STANDING WAVES IN RESIST ON A REFLECTING SUBSTRATE: PERIOD AND HEIGHTS OF THE MINIMA

1. Premises and conventions

Geometry. z is the height above the resist–substrate interface, which lies at z = 0. The resist fills 0 < z < D, the substrate fills z < 0. The plane of incidence is the xz plane.

Materials. Both media are homogeneous, isotropic and nonmagnetic. The resist has a real index n > 0. The substrate has an index N with Re N > 0 and Im N ≥ 0, and no wave comes up from its depth. The interface is flat and carries no surface current.

Light. One monochromatic plane wave arrives from above. The layers above the resist are uniform in x and y. Fields are complex amplitudes with the time factor exp(−iωt), for which Im N > 0 means absorption. λ is the vacuum wavelength and k₀ = 2π/λ = ω/c. The downgoing wave inside the resist makes the angle θ with the normal, 0 ≤ θ < π/2.

Intensity. I = |E|² = |E_x|² + |E_y|² + |E_z|², which is twice the time average of the squared electric field.

Abbreviations:

u = n cos θ,  v = n sin θ,  w = √(N² − v²),  q = k₀u.

The field in the substrate varies as exp(−ik₀wz). The root w is chosen with Im w > 0, so that the field decays for z → −∞. If w is real, w > 0 is chosen, so that the wave travels downward. The case w = 0 is excluded.

2. Two waves in the resist

Uniformity in x and y gives every field the same factor exp(ik₀vx), which is left out below. Each Cartesian component of E in the resist obeys the Helmholtz equation

d²E/dz² + k₀²(n² − v²)E = 0.

Since n² − v² = u², this is d²E/dz² + q²E = 0. It has two independent solutions:

exp(−iqz), travelling down;  exp(+iqz), travelling up.

Light that returns from the top surface of the resist travels down with the same v and the same q. It adds to the amplitude of the first solution and creates no third one. Multiple reflections are therefore contained in the total downgoing amplitude.

s polarisation (E along y):

E_y = A_s [exp(−iqz) + r_s exp(iqz)].

p polarisation (E in the xz plane). In a homogeneous medium div E = 0, so each plane wave has k·E = 0. The wave vectors are k₀(v, 0, −u) for the downgoing and k₀(v, 0, u) for the upgoing wave. Both conditions are met by

E_x = A_p cos θ [exp(−iqz) + r_p exp(iqz)],
E_z = A_p sin θ [exp(−iqz) − r_p exp(iqz)],

because v cos θ − u sin θ = 0. Here r_p is the ratio of upgoing to downgoing tangential electric field at z = 0. The same definition holds for r_s.

3. Reflection coefficients

Faraday's law reads curl E = iωμ₀H. Let Z₀ = μ₀c, so that k₀/(ωμ₀) = 1/Z₀. Take one plane wave with wave vector k₀(v, 0, s).

s polarisation: the x component of Faraday's law is −∂E_y/∂z = iωμ₀H_x, hence

H_x = −s E_y/Z₀.

The downgoing wave (s = −u) has H_x = +uE_y/Z₀. The upgoing wave (s = +u) has H_x = −uE_y/Z₀. The substrate wave (s = −w) has H_x = +wE_y/Z₀.

p polarisation: the y component is ∂E_x/∂z − ∂E_z/∂x = iωμ₀H_y, hence H_y = (sE_x − vE_z)/Z₀. The condition k·E = 0 gives E_z = −vE_x/s, so

H_y = [(s² + v²)/s] E_x/Z₀.

In the resist s² + v² = n², in the substrate s² + v² = N². The factors multiplying E_x/Z₀ are −n²/u (down), +n²/u (up) and −N²/w (substrate).

Both polarisations now have one form. Define

s:  Y = u,  Y_s = w;
p:  Y = n²/u,  Y_s = N²/w.

Let t be the tangential electric field in the substrate at z = 0, divided by that of the downgoing wave. Continuity of tangential E and H gives

1 + r = t,
Y(1 − r) = Y_s t.

Eliminating t: Y − Yr = Y_s + Y_s r, so

r = (Y − Y_s)/(Y + Y_s).   (1)

At θ = 0 both polarisations give r = (n − N)/(n + N), which confirms that the sign conventions for s and p agree there.

4. Intensity

For any complex r,

|exp(−iqz) ± r exp(iqz)|² = 1 + |r|² ± 2 Re[r exp(2iqz)].

s part: with the plus sign,

|E_y|² = |A_s|² {1 + |r_s|² + 2 Re[r_s exp(2iqz)]}.

p part: the x component enters with weight cos²θ and the plus sign, the z component with weight sin²θ and the minus sign. With cos²θ + sin²θ = 1 and cos²θ − sin²θ = cos 2θ,

|E_x|² + |E_z|² = |A_p|² {1 + |r_p|² + 2 cos 2θ Re[r_p exp(2iqz)]}.

The s field is perpendicular to the p field, so the two parts add without a cross term, whatever their relative phase. Define

W = |A_s|²(1 + |r_s|²) + |A_p|²(1 + |r_p|²),
M = |A_s|² r_s + |A_p|² r_p cos 2θ.

Write M = |M| exp(iμ) with −π < μ ≤ π. Then

I(z) = W + 2|M| cos(2qz + μ).   (2)

5. Period and heights

Let M ≠ 0. The cosine in (2) repeats when 2qz grows by 2π. The period in height is P = π/q, or

P = λ/(2n cos θ).   (3)

The depth below the top surface is D − z, so the period in depth is also P. Here λ is the vacuum wavelength and θ the angle inside the resist.

Minima lie where the cosine equals −1:

2qz + μ = (2m − 1)π, m an integer.

Hence

z_m = [(2m − 1)π − μ]/(2q) = z₁ + (m − 1)P,

z₁ = (π − μ)/(2q) = P(π − μ)/(2π).   (4)

The range of μ gives 0 ≤ π − μ < 2π, so 0 ≤ z₁ < P. The next lower minimum of the formula, z₁ − P, is negative and lies outside the resist. Thus z₁ is the first minimum, counted from the interface upward with the interface included. It is present in the resist if z₁ ≤ D.

Maxima lie where the cosine equals +1, half a period away from the minima.

With the time factor exp(+iωt) every complex amplitude is replaced by its conjugate. The phase then has the opposite sign, and μ in (4) must be replaced by −μ.

6. Pure polarisations

Let φ_s and φ_p be the phases of r_s and r_p.

s: M = |A_s|² r_s, so μ = φ_s.

p with θ < π/4: cos 2θ > 0, so μ = φ_p.

p with θ > π/4: cos 2θ < 0, so μ differs from φ_p by π. Maxima and minima change places relative to the pattern of exp(2iqz) r_p, and the period stays P.

p with θ = π/4: M = 0. The intensity is independent of height, and no minimum exists.

For pure s or pure p, |A|² multiplies the whole of (2), while μ depends on n, N and θ alone. At fixed n, N, λ and θ, a change of D therefore scales the intensity but leaves the heights z_m in place. The depths D − z_m shift by the change of D.

7. How the substrate fixes the phase

Write Y_s = G + iB with G and B real. Multiplying numerator and denominator of (1) by the conjugate of Y + Y_s gives

r = (Y² − G² − B² − 2iYB)/[(Y + G)² + B²].   (5)

Transparent substrate with real w: B = 0.
- G > Y: r < 0, μ = π, z₁ = 0. A minimum lies on the interface.
- G < Y: r > 0, μ = 0, z₁ = P/2. A maximum lies on the interface.
These two lines hold for s, and for p with θ < π/4.

Absorbing substrate: Im N > 0. Then w² = N² − v² has the imaginary part 2 Re N · Im N > 0. The root with Im w > 0 therefore has Re w > 0 as well.
- s: B = Im w > 0.
- p: N² = w² + v² gives Y_s = w + v²/w, so B = Im w · (1 − v²/|w|²). This is positive if |w| > v.

With B > 0 the imaginary part of r in (5) is negative, so −π < φ < 0. Set φ = −π + δ with 0 < δ < π. Then sin δ and cos δ are in the ratio of 2YB to |Y_s|² − Y². If |Y_s| > Y,

δ = arctan[2YB/(|Y_s|² − Y²)].   (6)

For s, and for p with θ < π/4, inserting μ = −π + δ in (4) gives

z₁ = P[1 − δ/(2π)].   (7)

The first minimum thus lies between P/2 and P. The first maximum lies half a period lower, at z₁ − P/2 > 0.

The slope of (2) at the interface is

dI/dz (z = 0) = −4q|M| sin μ = 4q|M| sin δ > 0.

The intensity rises from the interface into the resist. The interface is the lower end of a rising branch, whose minimum would lie at z = −Pδ/(2π) if the resist formula were continued below z = 0. This continuation locates the cosine and does not describe the substrate field.

Limit of strong mismatch: for |Y_s| → ∞ at fixed Y, (1) gives r → −1. The s intensity becomes 4|A_s|² sin²(qz), with minima at z = 0, P, 2P and so on. In (7), δ → 0 and z₁ → P. At the limit itself the minimum from below reaches z = 0 and becomes the first one in the count of section 5.

8. Residual intensity in the minima

From (2), I_min = W − 2|M| and I_max = W + 2|M|. The modulation is

V = (I_max − I_min)/(I_max + I_min) = 2|M|/W.

For pure s, V = 2|r_s|/(1 + |r_s|²) and I_min = |A_s|²(1 − |r_s|)². The minimum is a zero of the field if and only if |r_s| = 1. For pure p,

V = 2|r_p| |cos 2θ|/(1 + |r_p|²),
I_min = |A_p|² [(1 − |r_p|)² + 2|r_p|(1 − |cos 2θ|)].

Both terms in the bracket are nonnegative. With r_p ≠ 0, the p minimum vanishes if and only if |r_p| = 1 and θ = 0. The word "node" for a height z_m therefore means an intensity minimum, which need not be zero.

9. Numerical illustration: i-line resist on a model of bare silicon

Given: λ = 365 nm, θ = 20° inside the resist, D = 500 nm.

Assumed for the model: resist index n = 1.7; substrate index N = 6.5 + 2.5i.

The photon energy hc/λ is 3.40 eV. It exceeds the direct gap of silicon, 3.35 eV (compiled value, Tiago 2004, temperature not stated). Energy conservation thus permits vertical transitions across this gap, and the model substrate is taken as absorbing. The heights below belong to the model with its assumed indices.

Step 1, period. At θ = 0, (3) gives P = 107.4 nm. At the given angle it gives P = 114.2 nm.

Step 2, reflection. At the given angle u = 1.60, v = 0.581 and w = 6.48 + 2.51i. For p, Y = 1.81 and Y_s = 6.52 + 2.49i. In both polarisations |Y_s| > Y, and |w| > v, so (6) and (7) apply.

Step 3, phase and first minimum:

Normal incidence: |r| = 0.631, δ = 0.184 rad, φ = −2.96 rad, z₁ = 104.2 nm.

Oblique, s: |r_s| = 0.649, δ = 0.174 rad, φ_s = −2.97 rad, z₁ = 111.1 nm.

Oblique, p: |r_p| = 0.613, δ = 0.196 rad, φ_p = −2.95 rad, z₁ = 110.7 nm.

Step 4, all minima of the oblique s wave. Adding P repeatedly gives the heights

111.1, 225.3, 339.6 and 453.8 nm.

The next height, 568.1 nm, exceeds D, so the layer holds four minima. Their depths below the top surface are

388.9, 274.7, 160.4 and 46.2 nm.

Step 5, modulation at the given angle: V = 0.913 for s and V = 0.683 for p. The p value is the smaller one. Both polarisations share the period (3), while their reflection phases place the first p minimum 0.40 nm below the first s minimum.

The angle θ inside the resist is varied in the plot of the s-wave heights z₁ to z₄ from (4), with λ = 365 nm, n = 1.7 and N = 6.5 + 2.5i held fixed; the horizontal line marks the top surface at D = 500 nm. The heights rise and their spacing P widens as θ grows. First z₄ and then z₃ cross the line, so these minima leave the resist.

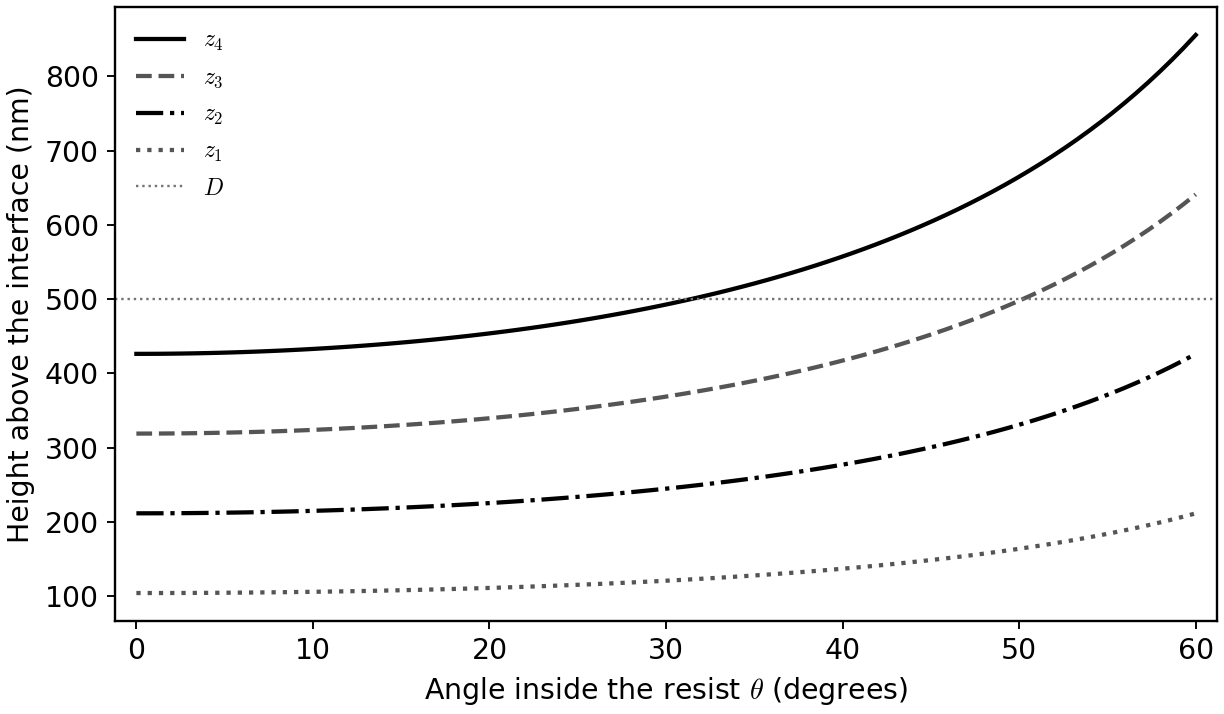

